\section*{Fractional deposition scoring in DSMC: variance gain and parameter inference}

\subsection*{Statement}

In a direct simulation Monte Carlo (DSMC) calculation, let each simulated precursor particle represent $W$ molecules of mass $m$. A wall element of area $A$ is observed in windows of duration $\tau$. The premises are:
\begin{enumerate}
\item The number $K$ of precursor impacts in a window is Poisson distributed with mean $N$, and different windows are independent.
\item Given $K$, each impact sticks independently with the same probability $s$, where $0<s\le1$.
\item The incident precursor is an ideal Maxwellian gas at rest, with temperature $T$ and partial pressure $p$.
\end{enumerate}
Let $X$ be the number of stuck particles and $q=W/(A\tau)$. Analogue scoring counts stuck particles and estimates the deposition flux as $J_a=qX$. Fractional scoring assigns the weight $s$ to every impact and gives $J_f=qsK$.

\paragraph{Variance gain.} Both estimates have the mean $J=qsN$, and their variances $V_a$ and $V_f$ obey
\begin{equation}\label{eq:gain}
\frac{V_a}{J^2}=\frac{1}{Ns},\qquad \frac{V_f}{J^2}=\frac{1}{N}.
\end{equation}
Fractional scoring thus multiplies the variance by $s$.

\paragraph{Inversion.} The mean and the two variances determine the model:
\begin{equation}\label{eq:inv}
s=\frac{V_f}{V_a},\qquad N=\frac{J^2}{V_f},\qquad W=A\tau\frac{V_a}{J},\qquad p=\frac{JV_a}{V_f}\sqrt{2\pi mk_BT}.
\end{equation}

\paragraph{Errors.} Let both scores be recorded on the same impacts in $M\ge2$ windows. Estimate $J$ by the sample mean of $J_f$, and $V_a$, $V_f$ by sample variances with divisor $M-1$. Take $A$, $\tau$, $m$ and $T$ as free of error. To first order in the sampling fluctuations, the relative standard errors $\epsilon$ of the inferred parameters satisfy
\begin{equation}\label{eq:err}
\begin{aligned}
\epsilon_s^2&=(1-s)\left[\frac{4}{M-1}+\frac{1}{MNs}\right], &
\epsilon_N^2&=\frac{2}{M-1}+\frac{1}{MN},\\
\epsilon_W^2&=\frac{2}{M-1}+\frac{1-s}{MNs}, &
\epsilon_p^2&=\epsilon_s^2+\frac{1}{MN}.
\end{aligned}
\end{equation}

\subsection*{Proof}

Put $Y=sK$. For given $K$, the count $X$ is binomial, so $\langle e^{uX}\mid K\rangle=(1-s+se^u)^K$. Averaging over the Poisson distribution gives the joint cumulant generating function
\begin{equation}
\psi(u,v)=\ln\langle e^{uX+vY}\rangle=N\left[e^{sv}(1-s+se^u)-1\right].
\end{equation}
The cumulants $\kappa_{kl}=\partial_u^k\partial_v^l\psi$, taken at $u=v=0$, are
\begin{equation}\label{eq:cum}
\kappa_{0l}=Ns^l\quad(l\ge1),\qquad \kappa_{kl}=Ns^{l+1}\quad(k\ge1,\ l\ge0).
\end{equation}
Both means are therefore $qNs$, while $V_a=q^2Ns$ and $V_f=q^2Ns^2$. This proves \eqref{eq:gain}. Solving these three relations for $s$, $N$ and $q$, and equating the impact flux $qN$ to the Hertz--Knudsen flux $p/\sqrt{2\pi mk_BT}$, gives \eqref{eq:inv}.

The covariance of the two scores is $q^2\kappa_{11}=V_f$. For a constant $\lambda$ it follows that
\begin{equation}
\operatorname{Var}\left[J_f+\lambda(J_a-J_f)\right]=V_f+\lambda^2(V_a-V_f)\ge V_f,
\end{equation}
so admixing the analogue score cannot improve the estimate of $J$.

For $M$ independent, identically distributed pairs with finite fourth moments, the sampling formulas for means and variances (Fisher's $k$-statistics) read
\begin{equation}\label{eq:kstat}
\begin{gathered}
\operatorname{Var}\bar Y=\frac{\kappa_{02}}{M},\qquad
\operatorname{Cov}(\bar Y,S_X^2)=\frac{\kappa_{21}}{M},\\
\operatorname{Cov}(S_X^2,S_Y^2)=\frac{\kappa_{22}}{M}+\frac{2\kappa_{11}^2}{M-1}.
\end{gathered}
\end{equation}
Here $\bar Y$ is the sample mean and $S_X^2$, $S_Y^2$ are the sample variances; the remaining covariances follow by making the two variables identical. Let $j$, $a$ and $f$ be the relative deviations of the estimates of $J$, $V_a$ and $V_f$. Inserting \eqref{eq:cum} into \eqref{eq:kstat} gives their covariance matrix, in this order:
\begin{equation}
C=\frac{1}{MN}\begin{pmatrix}1&1&1\\1&1/s&1\\1&1&1\end{pmatrix}
+\frac{2}{M-1}\begin{pmatrix}0&0&0\\0&1&s\\0&s&1\end{pmatrix}.
\end{equation}
Logarithmic differentiation of \eqref{eq:inv} yields
\begin{equation}\label{eq:lin}
\frac{\delta s}{s}=f-a,\quad \frac{\delta N}{N}=2j-f,\quad \frac{\delta W}{W}=a-j,\quad \frac{\delta p}{p}=j+a-f.
\end{equation}
A combination with coefficient vector $g$ has the variance $g^{\mathsf T}Cg$. The four vectors in \eqref{eq:lin} give \eqref{eq:err}.

\subsection*{Inverse problem: TEOS on silicon dioxide}

A DSMC model obeying the three premises describes tetraethoxysilane (TEOS, $m=208.33$ amu) in an inert carrier gas over silicon dioxide, at a total pressure $P=10$ mtorr and $T=1000$ K. An element with $A=1$ mm$^2$ is sampled in $M=2000$ windows of $\tau=1$ ms. The following output is made up for the exercise and rounded to three figures:
\begin{equation}
\begin{aligned}
J&=9.62\ \mathrm{nm^{-2}\,s^{-1}},\\
\sqrt{V_a}&=2.18\ \mathrm{nm^{-2}\,s^{-1}},\\
\sqrt{V_f}&=0.152\ \mathrm{nm^{-2}\,s^{-1}}.
\end{aligned}
\end{equation}
Find the model's sticking probability, impact count, particle weight and TEOS partial pressure, with their errors.

\paragraph{Solution.} Equation \eqref{eq:inv} gives the parameters, and \eqref{eq:err}, evaluated at these values, gives the standard errors. For the effect of rounding, let $r_J$, $r_a$ and $r_f$ be half a unit in the last digit of each datum, divided by that datum. To first order, rounding contributes $|j|\le r_J$, $|a|\le2r_a$ and $|f|\le2r_f$. Adding the magnitudes of the terms in \eqref{eq:lin} gives the last column.

\begin{center}
\begin{tabular}{lccc}
\hline
Parameter & Inferred value & Standard error (\%) & Rounding bound (\%)\\
\hline
$s$ & $0.00486$ & $4.5$ & $1.1$\\
$N$ & $4010$ & $3.2$ & $0.76$\\
$W$ & $4.94 \times 10^{8}$ & $3.2$ & $0.51$\\
$p$ (mtorr) & $2.57$ & $4.5$ & $1.2$\\
\hline
\end{tabular}
\end{center}

Each rounding bound is smaller than the corresponding standard error. The model's TEOS mole fraction is $p/P=0.257\pm0.012$, and its variance gain is $V_a/V_f=1/s=206\pm9$.

By \eqref{eq:gain} and the independence of the windows, a mean flux with relative standard error $\eta$ requires $1/(Ns\eta^2)$ windows with analogue scoring and $1/(N\eta^2)$ with fractional scoring. For $\eta=0.001$ these are about $5.1 \times 10^{4}$ and $250$ windows, respectively.

The errors of the inferred $s$ and $W$ rise steeply once fewer than about one particle sticks per window, $Ns<1$, whereas the error of $N$ does not depend on $s$. The curves show \eqref{eq:err} as a function of $s$ at fixed $N=4010$ and $M=2000$. With $Ns=19$, the TEOS model lies on the plateau, where the number of windows alone nearly fixes the errors: $\epsilon_s\approx2/\sqrt{M-1}$ and $\epsilon_W\approx\epsilon_N\approx\sqrt{2/(M-1)}$.

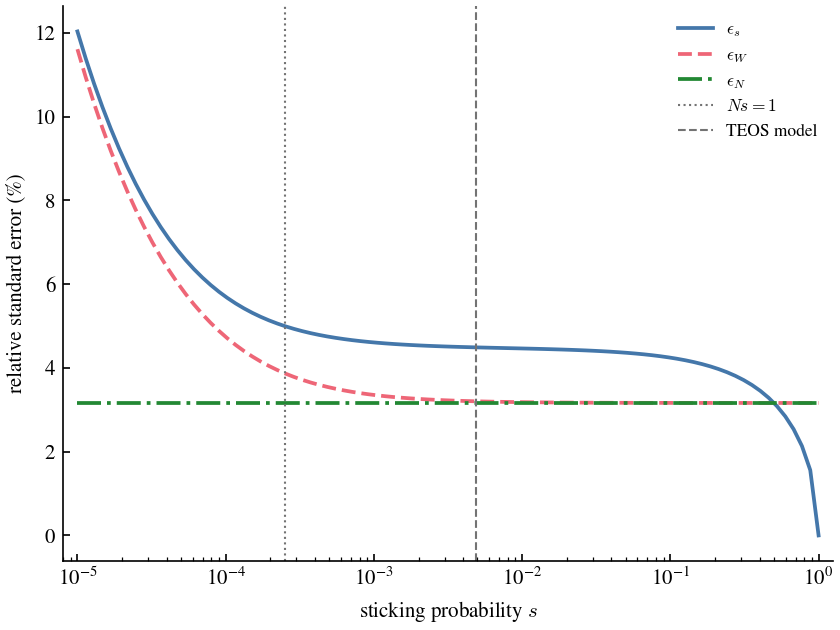

